# Nuclear-programmed gradient for exchange-coupled donors

**Claim.** Two donor electrons with equal $g$-factors are coupled by a fixed exchange $J$. Each sits on a spin-1/2 nucleus with contact coupling $A_1\ge A_2>0$. At high field the electron Zeeman difference has magnitude

$$|\Delta|=\frac{A_1-A_2}{2}\ \text{(nuclei parallel)},\qquad |\Delta|=\frac{A_1+A_2}{2}\ \text{(nuclei antiparallel)}.$$

If $(A_1-A_2)/2\ll J\ll(A_1+A_2)/2$, the first setting gives SWAP-like action and the second gives Ising-like action. One duration, $t_g=h/(2J)$, serves for both gates.

## 1. Premises and conventions

- $\mathbf S_i$ and $\mathbf I_i$ are dimensionless spin-1/2 operators of electron $i$ and nucleus $i$, with $i=1,2$.
- $\uparrow,\downarrow$ denote $S_z=\pm\tfrac12$, and $\Uparrow,\Downarrow$ denote $I_z=\pm\tfrac12$. The nuclear quantum number is $m_i=\pm\tfrac12$.
- $A_i$, $J$ and the Zeeman energies are energies. Division by $h$ gives frequencies.
- $J>0$ multiplies $\mathbf S_1\cdot\mathbf S_2$, so the triplet lies at $+J/4$ and the singlet at $-3J/4$.
- Both electrons have Zeeman energy $E_e$ and both nuclei have Zeeman energy $E_n$, with signs as written below.
- The evolution is unitary. $J$, $A_i$ and the field are constant during the gate.

The Hamiltonian is

$$H=\sum_{i}\left(E_eS_{iz}-E_nI_{iz}+A_i\,\mathbf S_i\cdot\mathbf I_i\right)+J\,\mathbf S_1\cdot\mathbf S_2 .$$

## 2. High field: the secular Hamiltonian

Split the contact term:

$$\mathbf S_i\cdot\mathbf I_i=S_{iz}I_{iz}+\tfrac12\left(S_{i+}I_{i-}+S_{i-}I_{i+}\right).$$

Go to the interaction picture of the Zeeman terms. The exchange term commutes with them, because the electron $g$-factors are equal. $S_{iz}I_{iz}$ commutes as well. The flip-flop term $S_{i+}I_{i-}$ raises the Zeeman energy by $E_\Sigma=E_e+E_n$, so it acquires the factor $e^{iE_\Sigma t/\hbar}$. The Hamiltonian becomes $K+V(t)$ with

$$K=\sum_iA_iS_{iz}I_{iz}+J\,\mathbf S_1\cdot\mathbf S_2,\qquad V(t)=\sum_i\frac{A_i}{2}\left(S_{i+}I_{i-}e^{iE_\Sigma t/\hbar}+\text{h.c.}\right).$$

Let $U$ evolve under $K+V$ and $U_0$ under $K$. Then

$$\frac{d}{dt}\left(U_0^\dagger U\right)=-\frac{i}{\hbar}U_0^\dagger VU .$$

Set $R(t)=\int_0^tV\,dt'$ and integrate by parts:

$$U_0^\dagger U-1=-\frac{i}{\hbar}U_0^\dagger RU+\frac{i}{\hbar}\int_0^t\left(\dot U_0^\dagger RU+U_0^\dagger R\,\dot U\right)dt' .$$

The derivatives obey $\|\dot U_0\|\le\|K\|/\hbar$ and $\|\dot U\|\le(\|K\|+\|V\|)/\hbar$. With $\rho=\max\|R\|$ and $v=\max\|V\|$ over the interval,

$$\|U-U_0\|\le\frac{\rho}{\hbar}\left[1+\frac{t\,(2\|K\|+v)}{\hbar}\right].$$

Integration of the oscillating exponential gives $\rho=O(1/E_\Sigma)$. At fixed $t$, $A_i$ and $J$ the right side vanishes as $E_\Sigma\to\infty$. In this limit $K$ generates the motion. This is the meaning of "high field" below.

$K$ commutes with $I_{1z}$ and $I_{2z}$. The nuclear setting $(m_1,m_2)$ is therefore conserved, and each setting has its own electron Hamiltonian.

## 3. The programmed Zeeman difference

Replace $I_{iz}$ by $m_i$ and restore the electron Zeeman terms. Up to a constant,

$$H_{m_1m_2}=E_1S_{1z}+E_2S_{2z}+J\,\mathbf S_1\cdot\mathbf S_2,\qquad E_i=E_e+A_im_i .$$

The common $E_e$ cancels in the difference:

$$\Delta\equiv E_1-E_2=A_1m_1-A_2m_2 .$$

The four settings give:

| Nuclei | $\Delta$ |
|---|---|
| $\Uparrow\Uparrow$ | $+(A_1-A_2)/2$ |
| $\Downarrow\Downarrow$ | $-(A_1-A_2)/2$ |
| $\Uparrow\Downarrow$ | $+(A_1+A_2)/2$ |
| $\Downarrow\Uparrow$ | $-(A_1+A_2)/2$ |

This proves the two magnitudes in the claim. Flipping one nucleus changes $|\Delta|$ from one value to the other and leaves $J$ as it was.

### Finite-field check on one donor

Take $J=0$ and diagonalise a single donor with coupling $A$. The states $\uparrow\Uparrow$ and $\downarrow\Downarrow$ are eigenstates with energies

$$\pm\frac{E_e-E_n}{2}+\frac A4 .$$

The states $\uparrow\Downarrow$ and $\downarrow\Uparrow$ have diagonal energies $\pm E_\Sigma/2-A/4$ and are coupled by $A/2$. Their eigenvalues are

$$-\frac A4\pm\frac12\sqrt{E_\Sigma^2+A^2}.$$

Label the mixed states by their high-field limits. The electron transition energy at nuclear label $m$ is then

$$\varepsilon_m=\frac{E_e-E_n}{2}+mA+\frac12\sqrt{E_\Sigma^2+A^2}.$$

Relative to $E_e+mA$ the line is shifted by $\tfrac12\left(\sqrt{E_\Sigma^2+A^2}-E_\Sigma\right)$, which does not depend on $m$. The difference between two donors is

$$\varepsilon^{(1)}_{m_1}-\varepsilon^{(2)}_{m_2}=A_1m_1-A_2m_2+\delta,$$

$$\delta=\frac{A_1^2-A_2^2}{2\left(\sqrt{E_\Sigma^2+A_1^2}+\sqrt{E_\Sigma^2+A_2^2}\right)}\le\frac{A_1^2-A_2^2}{4E_\Sigma}.$$

The correction $\delta$ contains the factor $A_1-A_2$. Relative to the parallel difference $(A_1-A_2)/2$ it is at most $(A_1+A_2)/(2E_\Sigma)$. Hence the small parallel difference keeps its high-field value when $A_1+A_2\ll2E_\Sigma$.

## 4. Electron dynamics at fixed nuclei

Use

$$\mathbf S_1\cdot\mathbf S_2=S_{1z}S_{2z}+\tfrac12\left(S_{1+}S_{2-}+S_{1-}S_{2+}\right).$$

In the order $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$, with $\bar E=(E_1+E_2)/2$,

$$H_{m_1m_2}=\begin{pmatrix}\bar E+\frac J4&0&0&0\\0&\frac\Delta2-\frac J4&\frac J2&0\\0&\frac J2&-\frac\Delta2-\frac J4&0\\0&0&0&-\bar E+\frac J4\end{pmatrix}.$$

The term $\bar E(S_{1z}+S_{2z})$ commutes with the rest. Remove it by a common rotating frame. The frame frequency depends on the nuclear setting:

- parallel: $\bar E=E_e\pm(A_1+A_2)/4$;
- antiparallel: $\bar E=E_e\pm(A_1-A_2)/4$.

In this frame the even states $\uparrow\uparrow$ and $\downarrow\downarrow$ both have energy $J/4$. In the odd space, let $\sigma_z=+1$ on $\uparrow\downarrow$ and $-1$ on $\downarrow\uparrow$. Then

$$H_{\rm odd}=-\frac J4+\frac12\left(\Delta\sigma_z+J\sigma_x\right),\qquad \Omega=\sqrt{J^2+\Delta^2}.$$

The operator $N=(\Delta\sigma_z+J\sigma_x)/\Omega$ obeys $N^2=1$, since $\sigma_x$ and $\sigma_z$ anticommute. The exponential series therefore sums to

$$U_{\rm odd}(t)=e^{iJt/4\hbar}\left[\cos\theta-iN\sin\theta\right],\qquad\theta=\frac{\Omega t}{2\hbar}.$$

The off-diagonal element gives the probability of $\uparrow\downarrow\to\downarrow\uparrow$:

$$P(t)=\frac{J^2}{J^2+\Delta^2}\sin^2\frac{\Omega t}{2\hbar}.$$

Its maximum is $J^2/(J^2+\Delta^2)$. It tends to 1 for $|\Delta|/J\to0$ and to 0 for $J/|\Delta|\to0$. The nuclear setting thus turns population exchange on or off at constant $J$.

## 5. Parallel nuclei: SWAP

Set $\Delta=0$, which holds for parallel nuclei with $A_1=A_2$. Then $\Omega=J$ and $N=\sigma_x$. Choose $\theta=\pi/2$:

$$t_g=\frac{\pi\hbar}{J}=\frac{h}{2J}.$$

The odd block is $e^{i\pi/4}(-i\sigma_x)=e^{-i\pi/4}\sigma_x$. The even states acquire $e^{-iJt_g/4\hbar}=e^{-i\pi/4}$. The phases agree, so

$$U(t_g)=e^{-i\pi/4}\,\mathrm{SWAP}.$$

At $t_g/2$ the operation is a square root of SWAP up to a global phase, because two such steps compose to $U(t_g)$.

**Error from $A_1\ne A_2$.** For unitaries $U$ and $V$ on a space of dimension $d$, the fidelity averaged uniformly over pure input states is

$$F=\frac{d+|\mathrm{Tr}\,V^\dagger U|^2}{d(d+1)} .$$

Here $d=4$, $V=\mathrm{SWAP}$ and $t=t_g$, so $\theta=\pi\Omega/(2J)$. The two parts of the trace are

- even: $2e^{-i\pi/4}$;
- odd: $e^{i\pi/4}\,\mathrm{Tr}\left[\sigma_x(\cos\theta-iN\sin\theta)\right]=2e^{-i\pi/4}(J/\Omega)\sin\theta$.

Insertion gives

$$F_{\rm SWAP}=\frac{(1+q)^2+1}{5},\qquad q=\frac J\Omega\sin\frac{\pi\Omega}{2J}.$$

Let $r=|\Delta|/J$. Then $J/\Omega=1-r^2/2+O(r^4)$. The sine is stationary at $\pi/2$ and its argument deviates by $O(r^2)$, so the sine differs from 1 by $O(r^4)$. Hence $q=1-r^2/2+O(r^4)$ and

$$1-F_{\rm SWAP}=\frac25\left(\frac{\Delta}{J}\right)^2+O\!\left(\frac{\Delta^4}{J^4}\right),\qquad|\Delta|=\frac{A_1-A_2}{2}.$$

## 6. Antiparallel nuclei: Ising interaction

Let $s=\Delta/|\Delta|$ and $\tan\eta=J/\Delta$ with $|\eta|<\pi/2$. Then $\cos\eta=|\Delta|/\Omega$ and $\sin\eta=sJ/\Omega$. Define $W=e^{-i\eta\sigma_y/2}$ on the odd space and $W=1$ on the even space. This rotation gives

$$W\sigma_zW^\dagger=\cos\eta\,\sigma_z+\sin\eta\,\sigma_x=sN .$$

Multiplication by $s\Omega/2$ yields $\tfrac12(\Delta\sigma_z+J\sigma_x)=W\left(\tfrac{s\Omega}{2}\sigma_z\right)W^\dagger$.

On the odd space $S_{1z}-S_{2z}=\sigma_z$ and $S_{1z}S_{2z}=-\tfrac14$. On the even space these operators are $0$ and $+\tfrac14$. The Hamiltonian in the common frame is therefore

$$H'=W\,H_{\rm I}\,W^\dagger,\qquad H_{\rm I}=\frac{s\Omega}{2}\left(S_{1z}-S_{2z}\right)+J\,S_{1z}S_{2z}.$$

$H_{\rm I}$ contains two local $z$ rotations and an Ising coupling of strength $J$. The basis change is small for large $|\Delta|$. The eigenvalues of $W$ are $1$ and $e^{\pm i\eta/2}$, so

$$\|W-1\|=2\left|\sin\frac\eta4\right|\le\frac{|\eta|}{2}\le\frac{J}{2|\Delta|}.$$

As $J/|\Delta|\to0$ the dressed states become the product states and the action becomes Ising-like.

**Controlled phase.** The Ising factor at duration $t$ is $e^{-iJtS_{1z}S_{2z}/\hbar}$. At the same $t_g=h/(2J)$ it equals $e^{-i\pi S_{1z}S_{2z}}$, with phases $-\pi/4$ on even states and $+\pi/4$ on odd states. Multiply by local $z$ rotations and a global phase:

$$e^{-i\pi/4}\,e^{i\frac\pi2(S_{1z}+S_{2z})}\,e^{-i\pi S_{1z}S_{2z}}=\mathrm{diag}(1,1,1,-1)=\mathrm{CZ}.$$

State by state, the total phases are:

- $\uparrow\uparrow$: $-\tfrac\pi4+\tfrac\pi2-\tfrac\pi4=0$;
- $\uparrow\downarrow$ and $\downarrow\uparrow$: $-\tfrac\pi4+0+\tfrac\pi4=0$;
- $\downarrow\downarrow$: $-\tfrac\pi4-\tfrac\pi2-\tfrac\pi4=-\pi$.

The first term of $H_{\rm I}$ is cancelled by the further local rotation $e^{is\theta(S_{1z}-S_{2z})}$ with $\theta=\Omega t_g/(2\hbar)$.

**Error from the residual flip-flop.** Compare $U(t_g)$ with $V=e^{-iH_{\rm I}t_g/\hbar}$, both in the product basis. The even part of $\mathrm{Tr}\,V^\dagger U$ is 2. In the odd part the factors $e^{\pm iJt_g/4\hbar}$ cancel:

$$\mathrm{Tr}\left[(\cos\theta+is\sigma_z\sin\theta)(\cos\theta-iN\sin\theta)\right]=2\left[\cos^2\theta+\frac{|\Delta|}{\Omega}\sin^2\theta\right]\equiv2c .$$

Therefore

$$F_{\rm Ising}=\frac{(1+c)^2+1}{5},\qquad c=1-\left(1-\frac{|\Delta|}{\Omega}\right)\sin^2\theta .$$

The infidelity factorises as $1-F_{\rm Ising}=(1-c)(3+c)/5$. Since $c\le1$, it is at most $\tfrac45(1-c)$. Moreover

$$1-c\le1-\frac{|\Delta|}{\Omega}=\frac{J^2}{\Omega(\Omega+|\Delta|)}\le\frac{J^2}{2\Delta^2}.$$

The result is a bound independent of the phase $\theta$:

$$1-F_{\rm Ising}\le\frac25\left(\frac J\Delta\right)^2,\qquad|\Delta|=\frac{A_1+A_2}{2}.$$

The local corrections that turn $V$ into CZ are unitary and multiply $U$ and $V$ alike. They leave the trace magnitude unchanged, so the same bound applies to the corrected CZ gate.

## 7. Result

For $A_1\ge A_2>0$, equal electron $g$-factors and high field:

| Nuclei | Zeeman difference | Condition | Action at $t_g=h/(2J)$ |
|---|---|---|---|
| parallel | $(A_1-A_2)/2$ | $\ll J$ | SWAP |
| antiparallel | $(A_1+A_2)/2$ | $\gg J$ | CZ after local $z$ rotations |

The combined evolution of electrons and nuclei is, apart from nuclear Zeeman phases,

$$U_{\rm tot}=\sum_{m_1,m_2}|m_1m_2\rangle\langle m_1m_2|\otimes U_{m_1m_2}.$$

Here each $U_{m_1m_2}$ includes its own $\bar E$ term. A nuclear product state with definite $m_1$ and $m_2$ selects one electron gate.

## 8. Numerical illustration

Consider a model of a weakly coupled $^{31}$P pair with $J/h=$ 100 kHz. The model assumes

- a mean contact coupling $(A_1+A_2)/(2h)=$ 120 MHz;
- a mismatch $(A_1-A_2)/h=$ 20 kHz;
- a Zeeman sum $E_\Sigma/h=$ 30 GHz.

The gate time is $t_g=h/(2J)=$ 5.00 × 10⁻⁶ s in both settings. The formulas of the secular model give:

| Quantity | Parallel | Antiparallel |
|---|---|---|
| $\lvert\Delta\rvert/h$ in kHz | 10 | 1.20 × 10⁵ |
| $\lvert\Delta\rvert/J$ | 0.100 | 1200 |
| maximum of $P$ | 0.990 | 6.94 × 10⁻⁷ |
| target gate | SWAP | CZ |
| infidelity $1-F$ | 0.00399 | at most 2.78 × 10⁻⁷ |

The finite-field formula of Section 3 tests the parallel entry. The correction $\delta/h$ is at most 40 Hz, which is below one hundredth of the parallel difference. The mean shift of the two electron lines is 120 kHz. It exceeds $J/h$, but it is common to both electrons and belongs in the frame frequency $\bar E/h$.

With the assumed couplings, $J$ lies between the two programmed differences. Flipping one nucleus changes the target gate from SWAP to CZ at the same $J$ and the same duration.

The exchange $J/h$ is varied in the figure, with $|\Delta|/h$ held at 10 kHz for parallel and 120 MHz for antiparallel nuclei, and with $t_g=h/(2J)$ adjusted to each $J$. The SWAP infidelity falls with increasing $J$, while the upper bound on the CZ infidelity rises. The two curves cross near $J/h=$ 1.1 MHz, between the two programmed differences.

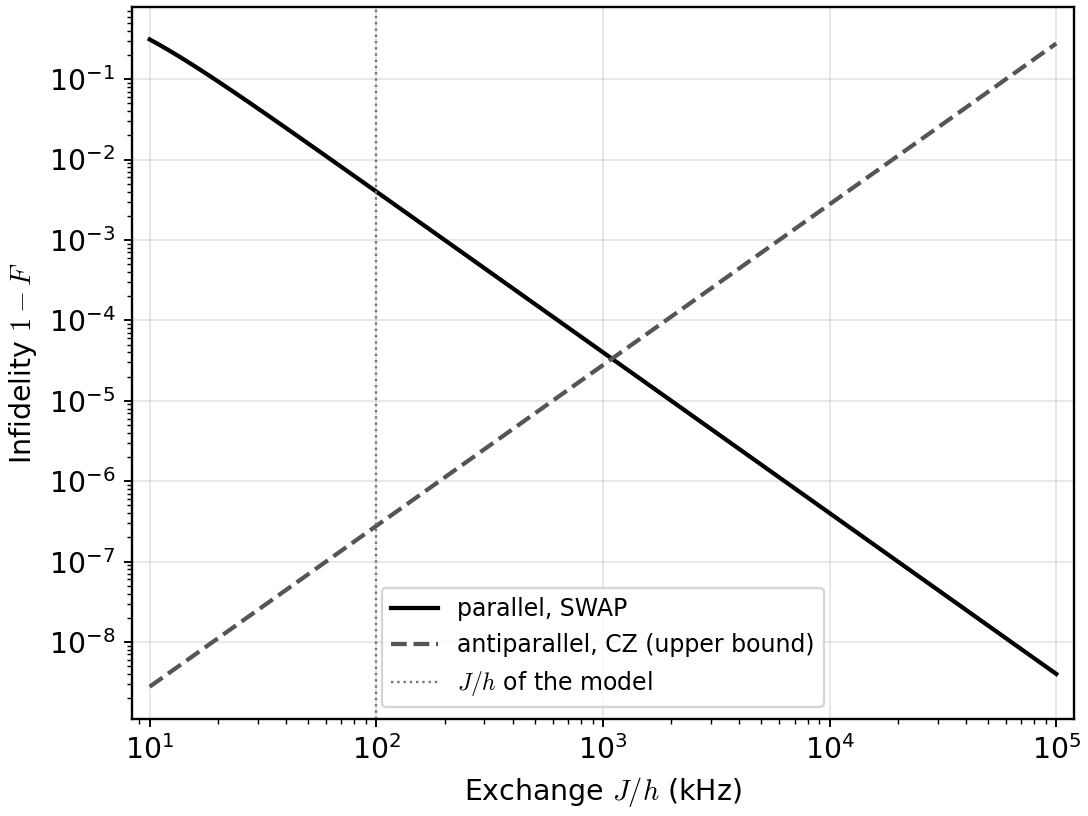

